Appendix: Hartree–Fock antiferromagnet in a model Jeff = 1/2 band

Problem

The Jeff = 1/2 band of Sr₂IrO₄ is represented by a model: one half-filled band on a square lattice of Ir sites with lattice constant a. The pseudospin σ = ±1 labels the two Jeff = 1/2 states of a site. Hopping joins nearest neighbours, conserves σ and is the same for both values of σ. The Hamiltonian is

H = −t Σ_⟨ij⟩σ (c†_iσ c_jσ + h.c.) + U Σ_i n_i↑ n_i↓,

where each bond ⟨ij⟩ is counted once. The assumed parameters are t = 0.25 eV and U = 1.0 eV. The temperature is zero.

(a) Derive the Hartree–Fock equation for collinear two-sublattice order.
(b) Find the staggered polarisation m and the single-particle gap in eV.
(c) Find the energy gained per site relative to the unpolarised solution.
(d) Derive the gap for U ≪ t and for U ≫ t.

Solution

(a) Gap equation

Let η_i = +1 on one sublattice and −1 on the other. The order is described by

⟨n_iσ⟩ = 1/2 + σ η_i m/2, ⟨c†_i↑ c_i↓⟩ = 0.

Here m is the difference of the two pseudospin occupations on a site of the first sublattice, a pure number. The mean-field replacement is

n_i↑ n_i↓ → n_i↑⟨n_i↓⟩ + n_i↓⟨n_i↑⟩ − ⟨n_i↑⟩⟨n_i↓⟩.

An electron of pseudospin σ therefore has the site energy U/2 − σ η_i Δ, with Δ = Um/2.

The hopping gives e_k = −2t (cos k_x a + cos k_y a). The staggered term couples k to k + Q, where Q = (π/a, π/a) and e_(k+Q) = −e_k. Measured from U/2, the Hamiltonian in this pair of states is

h = [[e_k, −σΔ], [−σΔ, −e_k]].

Since h² = e_k² + Δ² times the unit matrix, the energies are ±E_k with E_k = √(e_k² + Δ²). Half filling occupies the lower band. Its normalised real eigenvector (u, v) has 2uv = σΔ/E_k, which is the contribution of one pair to Σ_i η_i⟨n_iσ⟩. Summing over both pseudospins and the Ns/2 pairs gives

m = (1/Ns) Σ_k Δ/E_k,

where k runs over all Ns wavevectors of the full zone. For Δ ≠ 0, inserting m = 2Δ/U yields

1/U = (1/Ns) Σ_k 1/(2E_k).

Both sides have the unit 1/eV.

(b) Polarisation and gap

For Ns → ∞ the sum becomes an average. With α = (k_x + k_y)a/2 and β = (k_x − k_y)a/2, the band energy is e_k = −4t cos α cos β. Put z = 4t/Δ. Expanding Δ/E_k = (1 + z² cos²α cos²β)^(−1/2) and averaging over both angles gives, for z < 1,

m = Σ_n [(2n)!/(4ⁿ n!²)]³ (−z²)ⁿ.

By Clausen's formula this series is the square of ₂F₁(1/4, 1/4; 1; −z²). A quadratic transformation turns that function into (2/π)K(y), so that

2Δ/U = m = [(2/π) K(y)]², y = [1 − √(1 + 16t²/Δ²)]/2,

K(y) = ∫₀^(π/2) dθ/√(1 − y sin²θ).

Analytic continuation extends the result to all z > 0.

For the given data U/t = 4.00. The numerical root is Δ/t = 1.381, hence

Δ = 1.381 × 0.25 eV = 0.345 eV,
m = 2Δ/U = 0.691.

The band edges lie at ±Δ, because e_k = 0 occurs in the zone, for example at k = (π/a, 0). The gap is

2Δ = 0.691 eV.

(c) Energy gain

The filled lower band and the mean-field constant give the energy per site

W = U/4 + Δ²/U − (1/Ns) Σ_k E_k.

The unpolarised solution has W₀ = U/4 − (1/Ns) Σ_k |e_k| = U/4 − 16t/π². Therefore

W₀ − W = (1/Ns) Σ_k E_k − Δ²/U − 16t/π²
= 0.5685 eV − 0.1193 eV − 0.4053 eV
= 0.0440 eV.

The positive sign shows that the antiferromagnetic solution lies below the unpolarised one.

(d) Limits

For Δ ≪ t, −y → 2t/Δ. With K(−s) → ln(4√s)/√s for s → ∞, the equation of part (b) becomes

2Δ/U = [Δ/(2π²t)] ln²(32t/Δ).

Solving for Δ gives

Δ = 32t exp(−2π√(t/U)), U ≪ t.

The logarithm diverges as Δ → 0, so the right side of the gap equation falls continuously from infinity to zero as Δ grows. Thus every U > 0 has one positive solution Δ.

For Δ ≫ t, the first two terms of the series give 2Δ/U = 1 − 2t²/Δ². Setting Δ = U/2 in the correction gives

2Δ = U − 8t²/U, U ≫ t.

The gap thus approaches U, and m approaches 1.

The gap 2Δ from the full equation of part (b) is plotted against U at fixed t = 0.25 eV, together with the line 2Δ = U. At the lower end of the range the gap is only a small fraction of U, while towards large U it closes in on the line from below.

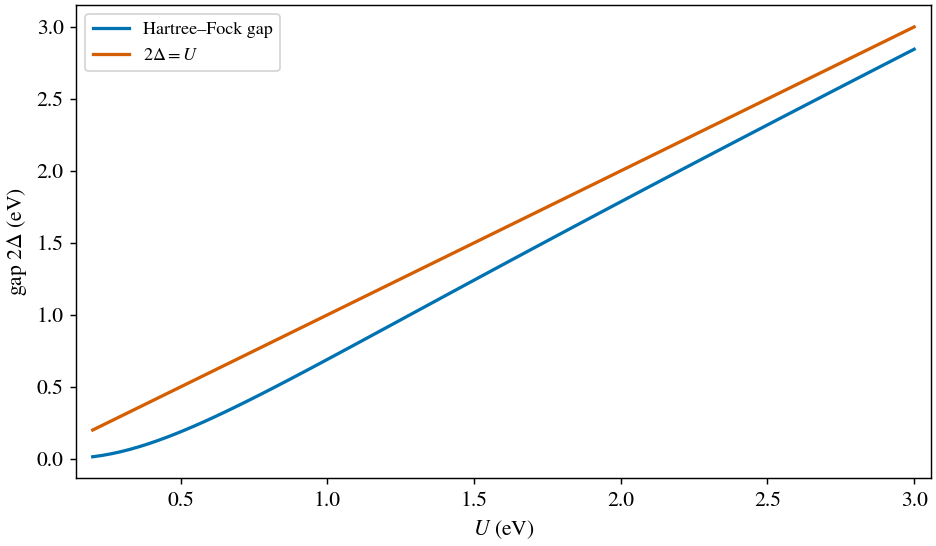

